## Layered yield and shared clustering: margin comments

**The data.** An image sensor has photodiode, transistor and colour-filter layers, $i=1,2,3$. These rounded readings, made for the exercise, come from one set of $N=$ 20000 dies, taken as statistically independent. How strongly do defects cluster, and do the layers share the clustering?

| Layer | Mean fatal defects per die | Yield (defect-free fraction) |
|---|---|---|
| Photodiode | 0.4031 | 0.6916 |
| Transistor | 0.2478 | 0.7922 |
| Colour filter | 0.1512 | 0.8640 |
| Whole stack | 0.8021 | 0.5087 |

**The premises.** Given factors $G_i$, the counts $K_i$ are independent Poisson variables with means $m_iG_i$. Each $G_i$ has a gamma density proportional to $G_i^{\alpha_i-1}e^{-\alpha_iG_i}$, with mean 1 and variance $1/\alpha_i$. Averaging $e^{-m_iG_i}$ and using the law of total variance gives

$$Y_i=(1+m_i/\alpha_i)^{-\alpha_i},\qquad \operatorname{Var}K_i=m_i+m_i^2/\alpha_i .$$

**What "matched" means.** For independent factors, yields multiply and variances add. Writing the total variance as $m+m^2/\alpha_{\rm eff}$, with $m=\sum_i m_i$, gives

$$Y_{\rm ind}=\prod_i(1+m_i/\alpha_i)^{-\alpha_i},\qquad \frac1{\alpha_{\rm eff}}=\sum_i\frac{(m_i/m)^2}{\alpha_i}.$$

This matches two moments and bounds the yield. Since $g(x)=\ln(1+x)/x=\int_0^1dt/(1+xt)$ is convex, Jensen's inequality gives $-\ln Y_{\rm ind}=\sum_i m_i\,g(m_i/\alpha_i)\ge m\,g(m/\alpha_{\rm eff})$. Hence $Y_{\rm ind}\le(1+m/\alpha_{\rm eff})^{-\alpha_{\rm eff}}$.

**Why sharing raises yield.** With one common factor $G$, the total count is conditionally Poisson with mean $mG$, so

$$Y_{\rm sh}=(1+m/\alpha)^{-\alpha}\ge\prod_i(1+m_i/\alpha)^{-\alpha}.$$

The inequality holds because $\prod_i(1+m_i/\alpha)$ expands into $1+m/\alpha$ plus nonnegative terms. Here $\alpha$ is every layer's own parameter, distinct from $\alpha_{\rm eff}$.

**Why the inversion is unique.** For any row of the data, set $Y=(1+x)^{-\alpha}$ with $x=m/\alpha$. Then

$$d\ln Y=-\frac{dm}{1+x}-h\,d\alpha,\qquad h=\ln(1+x)-\frac{x}{1+x}=\int_0^x\frac{t\,dt}{(1+t)^2}>0 .$$

At fixed $m$, $Y$ therefore falls monotonically from 1 to $e^{-m}$ as $\alpha$ runs from 0 to $\infty$. Every row has $e^{-m}<Y<1$, hence one root.

**How errors carry through.** Sampling errors $\delta m$ and $\delta Y$ have variances $m(1+x)/N$ and $Y(1-Y)/N$. Their covariance is $-mY/N$, because a count times its defect-free indicator vanishes. To first order, and with rounding omitted,

$$\delta\alpha=-\frac1h\left(\frac{\delta Y}{Y}+\frac{\delta m}{1+x}\right),\qquad \sigma_\alpha^2=\frac1{Nh^2}\left(\frac1Y-1-\frac{m}{1+x}\right).$$

The last term combines $+m/(1+x)$ from the variance of $\delta m$ with $-2m/(1+x)$ from the covariance.

| Layer | Inferred $\alpha$ | Standard error $\sigma_\alpha$ |
|---|---|---|
| Photodiode | 2.10 | 0.16 |
| Transistor | 1.90 | 0.20 |
| Colour filter | 2.18 | 0.41 |
| Whole stack, if shared | 2.03 | 0.09 |

**Independent or shared?** Independence predicts $Y_{\rm ind}=$ 0.4734, with $\alpha_{\rm eff}=$ 5.4 and matched yield 0.4736. Both yields lie below the stack reading $Y$.

To judge the gap, take $D=\ln Y-\sum_i\ln Y_i$. Let $I_i$ indicate a defect-free layer and $I=\prod_iI_i$. Under independence $D$ has true value zero, and $\operatorname{Cov}(I/Y_{\rm ind},I_i/Y_i)=\operatorname{Var}(I_i/Y_i)=1/Y_i-1$. To first order, then,

$$\sigma_D^2=\frac1N\left[\frac1{Y_{\rm ind}}-1-\sum_i\left(\frac1{Y_i}-1\right)\right].$$

The data give $D=$ 0.0720 with $\sigma_D=$ 0.0035, rejecting independence by 20 standard errors. One shared factor with $\alpha=$ 2.03 ± 0.09 reproduces the stack yield and agrees with each layer's $\alpha_i$ within that layer's standard error.

What $\alpha$ would each model need to reach the stack reading of 0.5087? The plot shows $Y_{\rm sh}$ and the independent yield $\prod_i(1+m_i/\alpha)^{-\alpha}$ against an $\alpha$ common to all layers, with the $m_i$ held at their tabulated values; both fall towards $e^{-m}=$ 0.4484. The shared curve meets the reading at $\alpha=$ 2.03, while the independent curve lies lower throughout and meets it only at $\alpha<1$, which means much stronger clustering than any single layer shows.

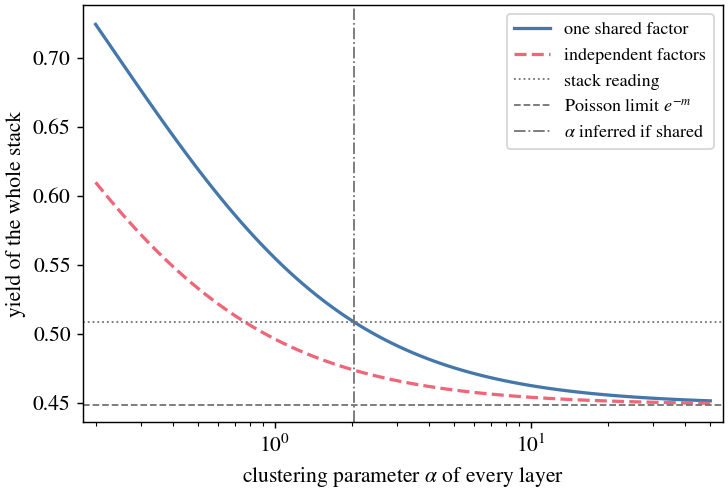

